A WRONG attempt and its repair: equal shares of Q when BF₂⁺ breaks up in flight

The attempt in section 2 is wrong: it gives each fragment half of the kinetic-energy release, whatever its mass. Its equations are labelled W1 to W5, and its results carry a prime. The correct fragment energies and their spread are equations (5) and (6).

1. Premises and notation

A parent ion of mass M = m₁ + m₂ moves with kinetic energy E, and so with speed V = √(2E/M). It breaks into two fragments of masses m₁ and m₂. The motion is non-relativistic, the region is free of fields, and no third body or photon takes up momentum or energy.

The release Q is the sum of the kinetic energies of the separated fragments in the centre-of-mass frame, which moves with the parent's velocity. Q is drawn from the parent's internal energy, so the laboratory kinetic energies of the fragments must add up to E + Q.

In the centre-of-mass frame the fragments fly apart in opposite directions with speeds u₁ and u₂. Let θ be the angle, in that frame, between the velocity of fragment 1 and the beam direction. In the laboratory, fragment 1 then has the velocity components V + u₁ cos θ along the beam and u₁ sin θ across it. Fragment 2 has V − u₂ cos θ and −u₂ sin θ. Squaring and adding the components gives the laboratory energies:

  E₁ = ½m₁V² + ½m₁u₁² + m₁Vu₁ cos θ
  E₂ = ½m₂V² + ½m₂u₂² − m₂Vu₂ cos θ      (1)

The full width Δ of a fragment's energy band is its highest energy minus its lowest as θ runs from 0 to π, at a single E and a single Q.

The example is BF₂⁺ → B⁺ + F₂ at E = 10 keV. Fragment 1 is B⁺ and fragment 2 is F₂, with masses given as m₁ = 11 amu and m₂ = 38 amu. The release Q = 2 eV is an assumed parameter, and every number that depends on it belongs to this model.

2. The attempt (WRONG)

The attempt argues that two fragments share the release, so each receives half:

  ½m₁u₁² = ½m₂u₂² = Q/2      (W1, wrong)

The speeds in the centre-of-mass frame would then be

  u₁′ = √(Q/m₁),  u₂′ = √(Q/m₂)      (W2, wrong)

Inserting these and V = √(2E/M) into (1) gives

  E₁′ = m₁E/M + Q/2 + √(2m₁EQ/M) cos θ
  E₂′ = m₂E/M + Q/2 − √(2m₂EQ/M) cos θ      (W3, wrong)

Since cos θ runs from 1 to −1, each width is twice the amplitude of the cosine term:

  Δ₁′ = 2√(2m₁EQ/M),  Δ₂′ = 2√(2m₂EQ/M)      (W4, wrong)

The wrong answer is a band 190 eV wide for B⁺ and a band 352 eV wide for F₂.

3. The symptom

The two widths differ. If E₁ + E₂ has the fixed value E + Q, whatever one fragment gains with a change of θ the other loses, so the two bands must be equally wide. Adding the two lines of (W3) shows that the attempt breaks this balance:

  E₁′ + E₂′ = E + Q + √(2EQ/M) (√m₁ − √m₂) cos θ      (W5, wrong)

In the example, 81.4 eV disappears when B⁺ is emitted forwards, and the same amount appears from nowhere when it is emitted backwards. That is 40.7 times the whole release.

The surplus term in (W5) vanishes at θ = π/2, averages to zero over isotropic emission, and vanishes at every angle when m₁ = m₂. An energy check in any of these three cases misses the slip. A check at θ = 0 with unequal masses exposes it.

4. The faulty line

The fault is (W1); the later lines follow from it by correct algebra. Equal shares add up to Q, but they ignore momentum conservation. The parent is at rest in the centre-of-mass frame, so the net momentum P = m₁u₁ − m₂u₂ of the fragments must be zero there. The speeds (W2) give instead

  P′ = √Q (√m₁ − √m₂)

In the example, they give F₂ 1.86 times the momentum of B⁺.

To connect this with the symptom, add the two lines of (1) for any pair of speeds whose kinetic energies sum to Q:

  E₁ + E₂ = E + Q + VP cos θ      (2)

With P = P′ the last term is the surplus in (W5). The momentum imbalance in the moving frame thus appears as an energy imbalance in the laboratory. By (2), the laboratory energy balances at every angle if and only if P = 0.

5. The mended derivation

Replace (W1) by the two conservation laws. The fragments have momenta of equal magnitude, p = m₁u₁ = m₂u₂, and their kinetic energies sum to Q:

  Q = p²/(2m₁) + p²/(2m₂) = p²M/(2m₁m₂)

Solving for p gives

  p = √(2m₁m₂Q/M)      (3)

The shares of the release are therefore

  ½m₁u₁² = m₂Q/M,  ½m₂u₂² = m₁Q/M      (4)

Each share is proportional to the mass of the other fragment, so the lighter fragment takes more. B⁺ receives 77.6 % of Q and F₂ receives 22.4 %.

Both cosine terms in (1) now have the same amplitude, Vp = (2/M)√(m₁m₂EQ), and the laboratory energies are

  E₁ = m₁E/M + m₂Q/M + (2/M)√(m₁m₂EQ) cos θ
  E₂ = m₂E/M + m₁Q/M − (2/M)√(m₁m₂EQ) cos θ      (5)

They add up to E + Q at every angle. Both fragments have the full width

  Δ = 2Vp = (4/M)√(m₁m₂EQ)      (6)

The width comes from the cross term between the beam velocity and the breakup velocity. For that reason Δ/Q grows as √(E/Q), and a small release is amplified into a much larger spread. In the example Δ = 236 eV, which is 118 times the release and 10.5 % of the energy at the centre of the B⁺ band.

For the shape of the band, assume also that emission is isotropic in the centre-of-mass frame. Then cos θ is uniformly distributed between −1 and 1. Because E₁ is linear in cos θ, the B⁺ energy distribution is flat, with height 1/Δ, mean m₁E/M + m₂Q/M and standard deviation Δ/√12 = 68.1 eV.

6. The size of the error

The two treatments give the following energies for the example, all in eV.

  Quantity | Equal shares (wrong) | Mended
  B⁺ share of Q | 1.00 | 1.55
  F₂ share of Q | 1.00 | 0.45
  B⁺ band centre | 2245.9 | 2246.4
  B⁺ lowest energy | 2151.1 | 2128.4
  B⁺ highest energy | 2340.7 | 2364.5
  B⁺ full width | 189.5 | 236.0
  F₂ full width | 352.3 | 236.0

The slip lowers the centre of the B⁺ band by (m₂ − m₁)Q/(2M) = 0.551 eV, while it removes 46.5 eV from the width. Dividing (W4) by (6) gives

  Δ₁′/Δ = √(M/(2m₂)),  Δ₂′/Δ = √(M/(2m₁))      (7)

The B⁺ width comes out 19.7 % too small and the F₂ width 49.2 % too large. Neither E nor Q appears in (7), so these percentages hold for any beam energy and any assumed release within the premises of section 1.

At which angles does the slip matter most? The plot shows the laboratory energies (5) and (W3) and their sums against cos θ for E = 10 keV and the assumed Q = 2 eV, each measured from its value without a release (m₁E/M, m₂E/M or E). The mended lines have equal and opposite slopes and add up to Q at every angle, whereas the wrong B⁺ line is too shallow and the wrong F₂ line too steep, so their sum misses Q most for emission along the beam axis, by 81.4 eV at cos θ = ±1.

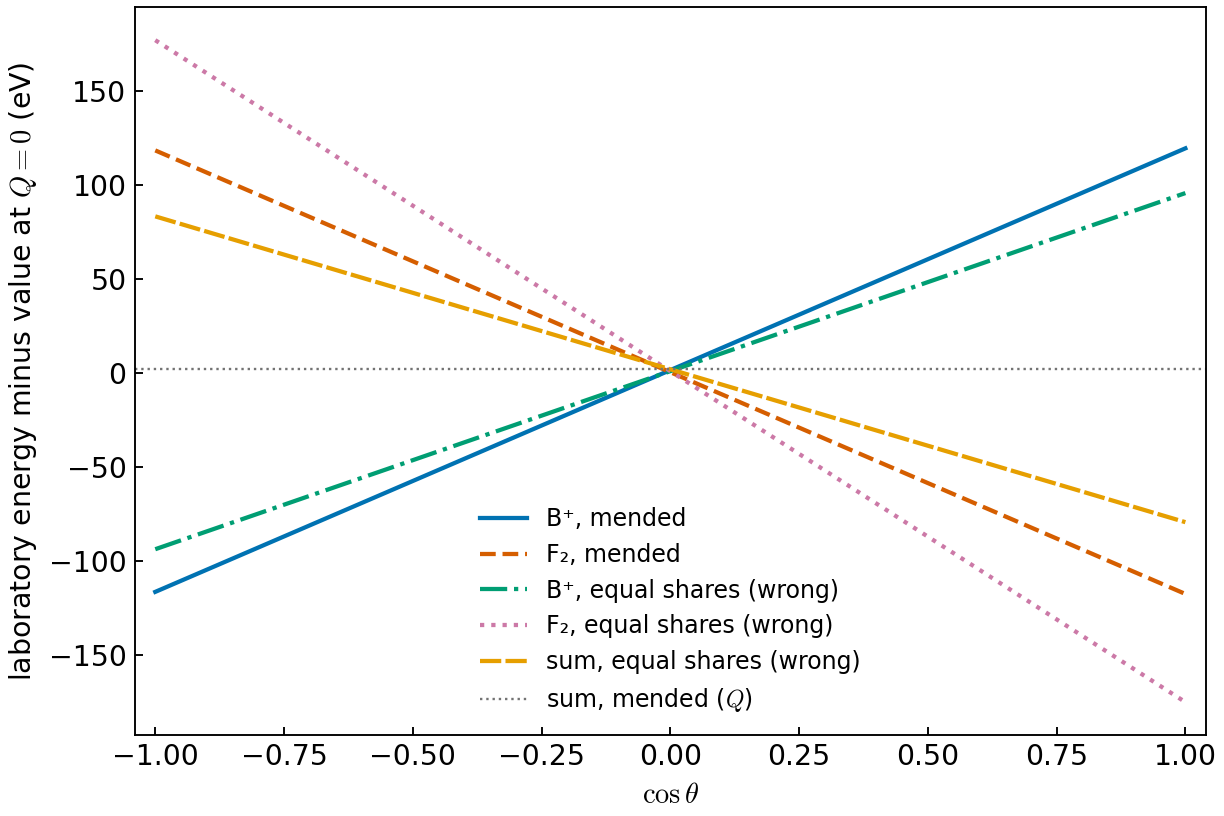

In the example the wrong B⁺ band lies inside the correct one. For isotropic emission, an energy window set to the wrong limits therefore excludes the fraction 1 − Δ₁′/Δ of the B⁺ ions, which is 19.7 %.

The slip also distorts a release inferred from a width. Solving (W4) for the release, with the correct B⁺ width Δ as the reading, gives

  Q′ = MΔ²/(8m₁E) = (2m₂/M) Q

The attempt would report 3.10 eV for the model's 2 eV, an overestimate of 55.1 %.